# Local time exponent of a Gaussian barrier distribution: limits and scaling

## Model and dimensionless groups

We model bias-temperature instability as charge capture by independent traps, empty at $t=0$ and stressed at constant gate bias and temperature $T$, without emission or trap creation. A trap with barrier $E$ is filled with probability $1-e^{-t/\tau}$, where $\tau=\tau_0e^{E/kT}$ and $k$ is Boltzmann's constant. The barriers are Gaussian over the whole real axis, with mean $\mu$ and standard deviation $\sigma$. All traps contribute equally to the magnitude $\Delta V_{th}$ of the threshold shift, which saturates at $A$. The parameters $A,\tau_0,\mu,\sigma$ are assumed independent of time and temperature.

The seven quantities $\Delta V_{th},A,t,\tau_0,kT,\mu,\sigma$ involve three independent dimensions (voltage, time, energy), leaving four groups:

$$F=\frac{\Delta V_{th}}{A},\qquad \varepsilon=\frac{kT}{\sigma},\qquad m=\frac{\mu}{\sigma},\qquad L=\ln\frac{t}{\tau_0}.$$

Let $\phi$ and $\Phi$ be the standard normal density and distribution function. Averaging over $x=(E-\mu)/\sigma$ gives

$$F=\int_{-\infty}^{\infty}\phi(x)\left[1-\exp\left(-e^{(z-x)/\varepsilon}\right)\right]dx,\qquad z=\varepsilon L-m.\tag{1}$$

Thus $m$ shifts the curve along the log-time axis without changing its shape. We also define $\tau_m=\tau_0e^{\mu/kT}$ and $\theta=t/\tau_m=e^{z/\varepsilon}$.

## Broad and narrow distributions

**Broad, $\varepsilon\ll1$.** A trap fills at the random time $\tau e^Y$, where $Y$ has density $\exp(y-e^y)$, mean $-\gamma$ (with $\gamma$ Euler's constant) and variance $\pi^2/6$. It is full if $x<z-\varepsilon Y$, so $F$ is the average of $\Phi(z-\varepsilon Y)$. Expanding about the mean of $Y$ at fixed $z$,

$$F=\Phi(z+\gamma\varepsilon)-\frac{\pi^2\varepsilon^2}{12}z\phi(z)+O(\varepsilon^3).$$

The leading term is the step approximation, in which barriers below $kTL$ are filled and the rest empty:

$$\Delta V_{th}=A\,\Phi(z).\tag{2}$$

The first correction amounts to replacing $\tau_0$ by $e^{-\gamma}\tau_0$.

**Narrow, $\varepsilon\gg1$.** Expanding (1) in $x/\varepsilon$ at fixed $\theta$ gives a corrected single exponential:

$$F=1-e^{-\theta}+\frac{\theta(1-\theta)e^{-\theta}}{2\varepsilon^2}+O(\varepsilon^{-4}).$$

**Crossover.** The logarithm of the filling time has variance $1/\varepsilon^2+\pi^2/6$. Barrier spread and capture randomness contribute equally at $\varepsilon=\sqrt6/\pi$ = 0.780.

## The local exponent

Differentiating (2), with $dz/d\ln t=\varepsilon$,

$$n=\frac{d\ln\Delta V_{th}}{d\ln t}=\frac{kT}{\sigma}h(z),\qquad h=\frac{\phi}{\Phi}.\tag{3}$$

Since $\phi'=-z\phi$,

$$\frac{dn}{d\ln t}=-\varepsilon^2h(z+h).$$

Here $z+h=\Phi^{-1}\int_{-\infty}^z\Phi(u)\,du$ is positive, with $\Phi^{-1}$ meaning $1/\Phi$. Also, $1-h(z+h)$ is the variance of a standard normal variable restricted to values below $z$. Hence $0<h(z+h)<1$: the exponent falls steadily, by less than $\varepsilon^2$ per unit of $\ln t$.

Integration by parts gives the tail $\Phi(-|z|)=(\phi/|z|)(1-z^{-2}+\dots)$. This and a Taylor expansion at $z=0$ yield three regimes, with crossovers at $|z|\approx1$, that is, $t\approx\tau_me^{\pm1/\varepsilon}$:

| Regime | Condition | $n/\varepsilon$ |
|---|---|---|
| Early | $z\ll-1$ | $-z-1/z+\dots$ |
| Half filled | $\lvert z\rvert\ll1$ | $\sqrt{2/\pi}-2z/\pi+\dots$ |
| Saturating | $z\gg1$ | $\phi\,(1+\phi/z+\dots)$ |

The early regime has a lower boundary. Because $se^{-s}<1-e^{-s}$ for $s=t/\tau>0$, the exponent of (1) stays below 1, whereas (3) reaches 1 near $z=-1/\varepsilon$. Equation (2) therefore requires $z\gg-1/\varepsilon$. As $t\to0$, expanding (1) in $\theta$ gives linear growth instead:

$$F=\theta\,e^{1/(2\varepsilon^2)}\left[1-\tfrac12\theta\,e^{3/(2\varepsilon^2)}+O(\theta^2)\right].$$

## Extrapolation in time and temperature

Let a power law be tangent to (2) at $t_r$, where $z=z_r$. At $\ell=\ln(t/t_r)>0$ it exceeds (2) by a factor $R$. Integrating $dn/d\ln t$ twice,

$$\ln R=\varepsilon^2\int_0^\ell(\ell-u)\,[h(z+h)]_{z=z_r+\varepsilon u}\,du,\qquad 0<\ln R<\tfrac12\varepsilon^2\ell^2.$$

The overestimate is thus below a factor of 2 for $\ell<\sqrt{2\ln2}/\varepsilon$. A power law fitted through $t_r$ and an earlier point has a slope larger than $n(t_r)$ and overestimates further.

In (2), temperature enters through $kTL$. Equal shifts at $T$ and $T'$ therefore occur at times related by $t'=\tau_0(t/\tau_0)^{T/T'}$.

## A model SiC MOSFET at 200 °C

For the gate-oxide traps, assume $A$ = 1 V, $\tau_0$ = 10⁻⁹ s, $\mu$ = 1.5 eV and $\sigma$ = 0.3 eV. The results belong to this model, not to a measured device.

Then $kT$ = 40.8 meV and $\varepsilon$ = 0.136, on the broad side of the crossover. Equation (3) gives $n$ = 0.705 at $t=\tau_0$, so it stays below 1 at all later times. Half filling in (2) occurs at $\tau_m$ = 9.49 × 10⁶ s, with crossovers at 6050 s and 1.49 × 10¹⁰ s.

| $t$ (s) | $z$ | $n$ from (3) | Shift from (2) (mV) | Shift from (1) (mV) |
|---|---|---|---|---|
| 1 | −2.18 | 0.345 | 14.5 | 19.2 |
| 1000 | −1.24 | 0.234 | 107 | 125 |
| 10⁶ | −0.306 | 0.136 | 380 | 411 |
| 3.16 × 10⁸ (10 years) | 0.476 | 0.0709 | 683 | 707 |

A tangent power law stays within a factor of 2 of (2) for at least 3.76 decades. Taken at 1000 s and extended to 10 years, it predicts 2.07 V, so $R$ = 3.04, against the bound 4.40.

A power law through the values of (2) at 1 s and 1000 s has exponent 0.289 and predicts 4.13 V, which is 6.05 times the value from (2). Both projections exceed the saturation level $A$.

The shift bends over toward $A$ as its local exponent falls, while the two power laws continue as straight lines on logarithmic axes. The plot compares (1) and (2) at 200 °C ($\varepsilon$ = 0.136, $m$ = 5) with the tangent to (2) at 1000 s and the power law through its values at 1 s and 1000 s. At 10 years the step approximation lies only 24 mV below the full result, whereas even the tangent lies 1.4 V above it.

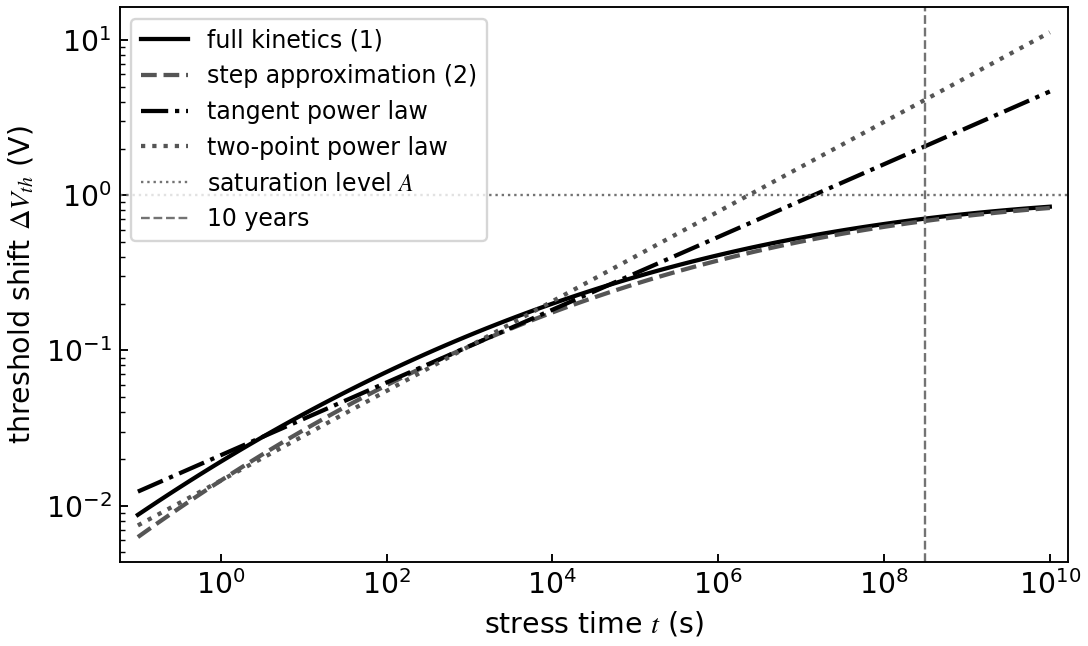

By the temperature scaling, the 10-year shift of (2) is reached after 77.6 days at 250 °C.